Largest delay-insensitive code on n wires

1. The link and the claim

I want the largest number of different symbols that one handshake can carry over n data wires when nothing is known about the wire delays. I take n ≥ 2 and add one acknowledge wire, running from receiver to sender, which I do not count in n.

A pattern is a set of data wires, read as the wires that are high. Its weight is the number of wires in it. Layer k is the collection of all patterns of weight k, and it has

C(n,k) = n!/[k!(n − k)!]

members. I write S ⊆ T if every wire of S belongs to T, and S ⊂ T if in addition S ≠ T. Two patterns are nested if one contains the other, and a chain is a collection of patterns in which any two are nested. The empty pattern is ∅, and m = ⌊n/2⌋ is n/2 rounded down. On the four-wire link I call the wires a, b, c, d and write ac for the pattern {a, c}.

My premises are these.

P1. Return to zero. A handshake starts with all wires low. The sender raises the wires of one nonempty pattern, the codeword, and holds them until it sees the acknowledge rise. It then lowers them, and starts the next handshake after it has seen the acknowledge fall.

P2. Fixed code. Each symbol has one codeword, different symbols have different codewords, and any symbol may be sent in any handshake. The code is the collection of codewords, and M is their number.

P3. Arbitrary delays. Every transition reaches the far end of its wire once, after a finite positive delay. The delays have no known upper bound and no known relation to one another. No transition arrives that was not sent.

P4. Completion from the rising wires alone. The receiver is deterministic and learns about the sender through the data wires and nothing else. It must report the symbol and raise the acknowledge within a finite time after the last wire of the codeword has arrived, and not before that arrival. It lowers the acknowledge once all data wires are low again. I treat its logic as a single element without internal races.

I call a code delay-insensitive if some receiver meets P4 and reports the right symbol for every choice of delays allowed by P3. The claim is that every such code obeys

M ≤ C(n,m),   (1)

and that some code reaches this bound.

2. From delays to a condition on sets

Suppose two codewords satisfy A ⊂ B. I first send A with some choice of delays. By P4 the receiver reports A and acknowledges at a finite time t. I now start again from the same state and send B. I give the wires of A the same delays as before and make the remaining wires of B arrive later than t, as P3 permits. Up to time t the receiver sees the same signals in the two cases, so it again reports A and acknowledges at t. It has reported the wrong symbol, before the codeword was complete. Hence in a delay-insensitive code no codeword contains another. I call a code with this property unordered.

Conversely, take an unordered code and define the completion function

D(S) = 1 if S contains a codeword, and D(S) = 0 otherwise.   (2)

While a codeword B is arriving, the pattern S at the receiver satisfies S ⊆ B. If D(S) = 1, some codeword A has A ⊆ S ⊆ B, and since the code is unordered this forces A = S = B. So D stays 0 until the last wire of B arrives, and at that moment the pattern is B itself. Let the receiver report S and raise the acknowledge when D becomes 1, and hold the acknowledge until S = ∅. All rises have then arrived before any fall is sent, and all falls have arrived before the next handshake begins. This receiver works for every choice of delays.

Being unordered is therefore necessary and sufficient for delay insensitivity.

Two different patterns of equal weight cannot be nested, because a proper subset has fewer wires. Each layer k ≥ 1 is thus a delay-insensitive code, the k-of-n code. Since n ≥ 2 gives m ≥ 1, the m-of-n code is allowed, and it has C(n,m) words. What remains is to show that no unordered code, even one that mixes weights, has more. That statement is Sperner's theorem, and I derive it twice.

3. First route: counting the orders in which wires can rise

An order is a list of all n wires, each appearing once. There are n! orders. Raising the wires one at a time in the listed sequence leads from ∅ to the full pattern through n + 1 patterns, one in each layer. I say that the order passes through these patterns. Each of them contains the ones before it, so they form a chain.

Fix a pattern S of weight k. An order passes through S when its first k entries are the wires of S. These can be arranged in k! ways, and the other n − k wires can be arranged behind them in (n − k)! ways. So

number of orders through S = k!(n − k)!.   (3)

No order passes through two codewords of an unordered code, since those two would be nested. The sets of orders belonging to different codewords are therefore disjoint, and their sizes add up to at most n!. With Nₖ the number of codewords of weight k, and with sums running over k = 1, …, n,

Σ Nₖ k!(n − k)! ≤ n!.   (4)

Dividing by n! gives the Lubell–Yamamoto–Meshalkin inequality,

Σ Nₖ/C(n,k) ≤ 1.   (5)

I read (5) as a budget. A codeword of weight k uses the fraction 1/C(n,k) of all orders, and the fractions cannot total more than 1. The cheapest codewords lie in the largest layer, which I find from the ratio of neighbouring layer sizes:

C(n,k + 1)/C(n,k) = (n − k)/(k + 1).   (6)

This ratio exceeds 1 for k < (n − 1)/2, equals 1 for k = (n − 1)/2, and is below 1 for k > (n − 1)/2. For even n the sizes therefore rise to a single maximum at k = m and then fall. For odd n there are two equal maxima, at k = m and k = m + 1. In both cases C(n,k) ≤ C(n,m) for every k. Replacing each denominator in (5) by C(n,m) cannot increase the sum, and Σ Nₖ = M, so

M/C(n,m) ≤ Σ Nₖ/C(n,k) ≤ 1.   (7)

This proves (1).

The same argument identifies the codes that reach the bound. If M = C(n,m), both inequalities in (7) are equalities. The first equality requires every codeword to lie in a layer of the largest size. The second requires every order to pass through a codeword. For even n the first is enough: all C(n,m) codewords lie in layer m, so the code is that whole layer.

For odd n the codewords have weight m or m + 1. Take a pattern S of weight m and a pattern T ⊃ S of weight m + 1. Some order passes through both, and that order passes through one codeword, so one of S and T is a codeword and the other is not. If S is a codeword, T is not, and the same reasoning then makes every other weight-m subset of T a codeword. Thus exchanging one wire of a weight-m codeword for any wire outside it gives another codeword. Repeated exchanges reach all of layer m. The code is therefore the whole of layer m or, if it has no word of that weight, the whole of layer m + 1.

On four wires there are 24 orders. By (3), a codeword of weight 1 or 3 uses 6 of them, a codeword of weight 2 uses 4, and the word abcd uses them all. Inequality (4) reads

6N₁ + 4N₂ + 6N₃ + 24N₄ ≤ 24.

I halve this and substitute M = N₁ + N₂ + N₃ + N₄:

2M + N₁ + N₃ + 10N₄ ≤ 12.   (8)

So M ≤ 6, and M = 6 forces N₁ = N₃ = N₄ = 0. The two-of-four code {ab, ac, ad, bc, bd, cd} is the unique code with six words. The one-of-four code {a, b, c, d} has M = 4 and N₁ = 4, so it too makes (8) an equality. It uses up every order, and no word can be added to it. A code that cannot be extended therefore need not be a largest code.

4. Second route: raising and lowering operators

Here I start again from the unordered condition and use nothing from section 3. The plan is to divide all 2ⁿ patterns into C(n,m) chains. An unordered code has at most one word in each chain, so such a division proves (1). I obtain the chains from the ranks of two linear maps.

To each pattern S I assign a basis vector e(S) of a real vector space, and I take these vectors to be orthonormal. Let Xₖ be the subspace spanned by the patterns of weight k; its dimension is C(n,k). I define a raising operator U and a lowering operator L by

U e(S) = sum of e(S ∪ {i}) over the wires i outside S,
L e(S) = sum of e(S ∖ {j}) over the wires j in S.

An empty sum is zero. U maps Xₖ into Xₖ₊₁, and L maps Xₖ into Xₖ₋₁. The matrix entry of U in row T and column S is 1 if T is S with one wire added, and 0 otherwise. The entry of L in row S and column T is 1 under the same condition, so L is the transpose of U.

Next I compare the two products of U and L on a pattern S of weight k. In LU e(S), a wire i outside S is added and then a wire j is removed. The choice j = i restores S, and it occurs once for each of the n − k wires outside S. Every other choice has j in S and exchanges j for i. Calling the sum of all these exchanged patterns Y(S), I have

LU e(S) = (n − k) e(S) + Y(S).

In UL e(S), a wire j of S is removed and then a wire i is added. The choice i = j restores S, and it occurs once for each of the k wires in S. Every other choice has i outside S, and each exchange of j for i again occurs once. So

UL e(S) = k e(S) + Y(S).

The exchange terms cancel in the difference. By linearity, for every v in Xₖ,

(LU − UL)v = (n − 2k)v.   (9)

I take the scalar product of (9) with v. Because L is the transpose of U, v·LUv = ‖Uv‖² and v·ULv = ‖Lv‖², where ‖v‖² is the sum of the squared components of v. Hence

‖Uv‖² = ‖Lv‖² + (n − 2k)‖v‖².   (10)

For k < n/2 and v ≠ 0 the right side of (10) is positive, so Uv ≠ 0, and U is one-to-one on Xₖ. For k > n/2 I rearrange (10) as ‖Lv‖² = ‖Uv‖² + (2k − n)‖v‖², which shows that L is one-to-one on Xₖ.

I now turn these statements about vectors into statements about single patterns. For k < n/2 let Uₖ be the matrix of U from Xₖ to Xₖ₊₁. Its C(n,k) columns are linearly independent. Since row rank equals column rank, I can select C(n,k) of its rows to form a square matrix with nonzero determinant. By the Leibniz formula, that determinant is a signed sum of products, each taking one entry from every column and no two from the same row. At least one product is nonzero, so all its entries are 1. This product assigns to each column S its own row T, with S ⊂ T. I have found a one-to-one map

fₖ from layer k into layer k + 1, with S ⊂ fₖ(S), for k < n/2.   (11)

For k > n/2 the matrix of L from Xₖ to Xₖ₋₁ has independent columns, and its nonzero entries join a pattern to its subsets. Selecting a nonzero term of a nonzero determinant in the same way gives a one-to-one map

gₖ from layer k into layer k − 1, with gₖ(S) ⊂ S, for k > n/2.   (12)

Every k < m satisfies k < n/2, and every k > m satisfies k > n/2, for even and odd n alike. So I can move any pattern to layer m, applying the maps f one after another if it lies below that layer and the maps g if it lies above. I call the pattern where it ends φ(S), and I put φ(S) = S for S in layer m.

Patterns with the same end point are nested. To show this, let φ(S) = φ(T), with the weight of S no greater than that of T. There are three cases.

If both weights are at most m, I apply the maps f to S until it reaches the layer of T, obtaining S′ with S ⊆ S′. Now S′ and T lie in the same layer and are carried to the same end point by the same sequence of one-to-one maps. So S′ = T, and S ⊆ T.

If both weights are at least m, I apply the maps g to T until it reaches the layer of S, obtaining T′ with T′ ⊆ T. By the same reasoning T′ = S, and again S ⊆ T.

If S lies below layer m and T above it, then S ⊂ φ(S) = φ(T) ⊂ T.

The patterns that share an end point thus form a chain. There is one such chain for each member of layer m, and each of the 2ⁿ patterns lies in one of them. Two different words of an unordered code must have different end points, so φ maps the code one-to-one into layer m. This gives M ≤ C(n,m) and proves (1) a second time.

On four wires the matrix U₁ has four columns, a to d, and six rows, one for each pair. Each wire belongs to three pairs, and two different wires share one pair. The product U₁ᵀU₁ therefore has 3 on the diagonal and 1 elsewhere. Its eigenvalues are 6, for the vector with equal components, and 2 three times, for the vectors whose components sum to zero. This agrees with (10): for v in X₁, ‖Lv‖² is the square of the sum of the components, and n − 2k = 2. I select four rows, with the columns in the order a, b, c, d:

row ab:  1  1  0  0
row bc:  0  1  1  0
row ac:  1  0  1  0
row ad:  1  0  0  1

The determinant is 2, and the product along the diagonal is one of its nonzero terms. That term gives f₁:

a → ab,  b → bc,  c → ac,  d → ad.

Taking the complement of every pattern reverses containment and supplies a valid g₃:

bcd → cd,  acd → ad,  abd → bd,  abc → bc.

With f₀(∅) = a and g₄(abcd) = abc, the 16 patterns fall into six chains:

∅ ⊂ a ⊂ ab
b ⊂ bc ⊂ abc ⊂ abcd
c ⊂ ac
d ⊂ ad ⊂ acd
bd ⊂ abd
cd ⊂ bcd

Among any seven patterns, two lie in the same line of this list and are nested. The two-of-four code takes one word from every line. The one-of-four code takes a word from each of the first four lines, and it cannot use the last two because every pattern in them contains the codeword d.

5. One-of-four against two-of-four

I now work out what the two extra symbols gain and cost. Let each wire's letter also stand for its logic value, with ∨ for OR and ∧ for AND. For the one-of-four code the completion function (2) is

D = a ∨ b ∨ c ∨ d.

For the two-of-four code it is the OR of the six pairwise ANDs, which I factor as

D = [(a ∨ b) ∧ (c ∨ d)] ∨ (a ∧ b) ∨ (c ∧ d).

Expanding the square bracket gives ac, ad, bc and bd, and the last two terms supply ab and cd.

With independent, equally likely symbols, a handshake carries log₂M bits. That is 2 bits for one-of-four and log₂6 = 2.585 bits for two-of-four, which by (1) is the most that four wires can carry in one handshake under P1–P4. If each handshake must hold a whole number of bits, both codes carry 2, since three bits would need eight symbols. Two successive two-of-four symbols offer 36 combinations, enough for the 32 values of five bits. Used in such pairs, the code carries 5/2 bits per handshake.

For the energy I use a model link in which every wire, the acknowledge included, has an assumed capacitance to ground Cw = 100 fF and swings through an assumed supply voltage Vdd = 0.8 V. The model has no coupling between wires, no leakage and no energy cost for logic. A rise draws the charge Cw·Vdd from the supply, and hence the energy Cw·Vdd², while a fall draws none. A k-of-four handshake raises k data wires and the acknowledge, so it takes

Eₖ = (k + 1) Cw·Vdd².   (13)

This gives E₁ = 128 fJ and E₂ = 192 fJ. Per bit, the model link takes 64 fJ with one-of-four, 74.3 fJ with two-of-four at log₂6 bits per handshake, and 76.8 fJ with two-of-four used in pairs. The last figure is (3/2)/(5/4) = 6/5 of the first, whatever Cw and Vdd are.

For the speed I let each transition take a fixed time t₀ plus an independent, exponentially distributed extra time of mean τ, with assumed values t₀ = 100 ps and τ = 50 ps. The logic in this model responds at once. The probability that k extra times have all elapsed by time t is (1 − exp(−t/τ))ᵏ. The mean of the longest of them is the integral of 1 − (1 − exp(−t/τ))ᵏ over t from 0 to ∞. For k = 1 this is τ. For k = 2 the integrand is 2exp(−t/τ) − exp(−2t/τ), and the integral is 2τ − τ/2 = 3τ/2.

A handshake consists of four waits in sequence: for the slowest data rise, the acknowledge rise, the slowest data fall and the acknowledge fall. Its mean duration for the two codes is

Θ₁ = 4(t₀ + τ) = 4t₀ + 4τ,
Θ₂ = 2(t₀ + 3τ/2) + 2(t₀ + τ) = 4t₀ + 5τ.   (14)

These are 600 ps and 650 ps. By the law of large numbers, the rate over a long run is the number of bits per handshake divided by the mean duration. The model link carries 3.33 bits per ns with one-of-four, 3.98 bits per ns with two-of-four at log₂6 bits per handshake, and 3.85 bits per ns with two-of-four used in pairs. The ratio of the last rate to the first is

(5/4)Θ₁/Θ₂ = 1 + t₀/(4t₀ + 5τ),   (15)

which exceeds 1 for any t₀ > 0. With my assumed values, the paired two-of-four code gains 15.4 percent in rate over one-of-four and spends one fifth more energy per bit.

6. What each route assumes

Both routes assume P1–P4, and both use them through the single conclusion of section 2, that the code is unordered. P1 makes every pattern seen during the rising phase a subset of the codeword being sent. P2 makes the number of symbols equal to the number of codewords and lets any two of them compete in the same handshake. P3 lets me hold back the extra wires of a larger codeword for as long as I wish, and P4 obliges the receiver to decide in the meantime.

The bound depends on P3. If all wires of a codeword were known to arrive within a time Δ of the first, a receiver could wait longer than Δ and then read the pattern. All 2ⁿ − 1 nonempty patterns would then serve, 15 of them on four wires. The parameters Cw, Vdd, t₀ and τ and the exponential distribution belong to the comparison in section 5 and enter neither proof. Both proofs also rely on the m-of-n code to show that the bound is reached, which presumes that the sender can raise any m of the wires.

The plot below shows the bound C(n,m) on a logarithmic scale, one step for each whole n, between the 2ⁿ − 1 symbols available with a known Δ and the n symbols of the one-of-n code. The one-of-n code reaches the bound on two and three wires and first falls short on four. On ten wires it has 10 symbols, against 252 for the largest delay-insensitive code and 1023 with a known Δ.

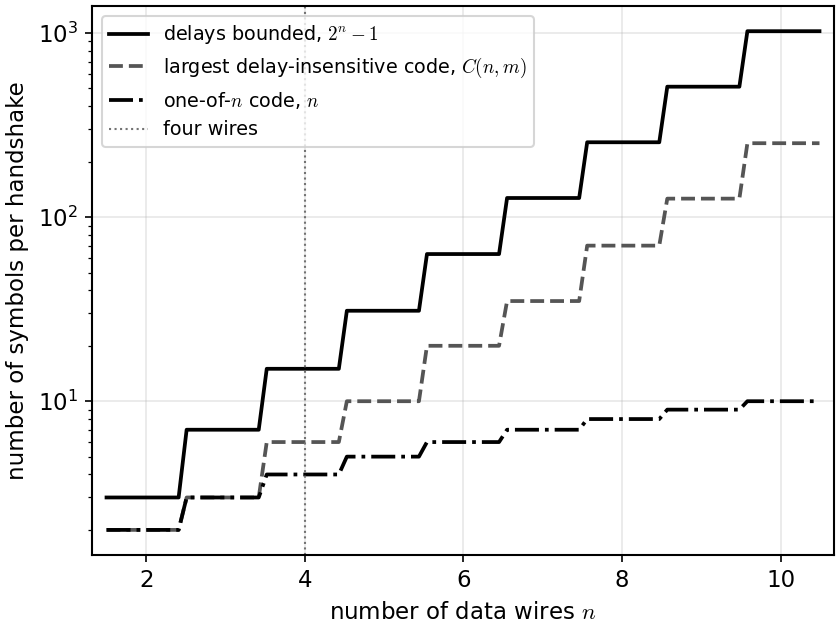

The first route assumes that I may count over all n! orders. Its key fact is (3): the number of orders through a pattern depends on the weight of the pattern and not on which wires it contains. Counting every order once is my choice of bookkeeping, and it places no condition on how likely the orders are on the link. The unordered condition enters at (4), where it makes the sets of orders disjoint. The route then needs the comparison (6) to locate the largest layer. It delivers the constraint (5) on codes of mixed weight and, through the equality case of (7), the full list of largest codes: one for even n and two for odd n.

The second route assumes that each exchange of one wire for another can be made in one way by adding first and in one way by removing first, which produces the cancellation in (9). It uses real coefficients, so that a nonzero vector has a positive squared length in (10). From linear algebra it takes the equality of row and column rank and the Leibniz formula. It counts no orders and compares no binomial coefficients; the middle layer is singled out by the change of sign of n − 2k. The chains are built before any code is chosen, and the unordered condition enters in the last step. Which chains I get depends on the rows and determinant terms I select, but their number is C(n,m) for every selection. On four wires that number is six, the size of the two-of-four code.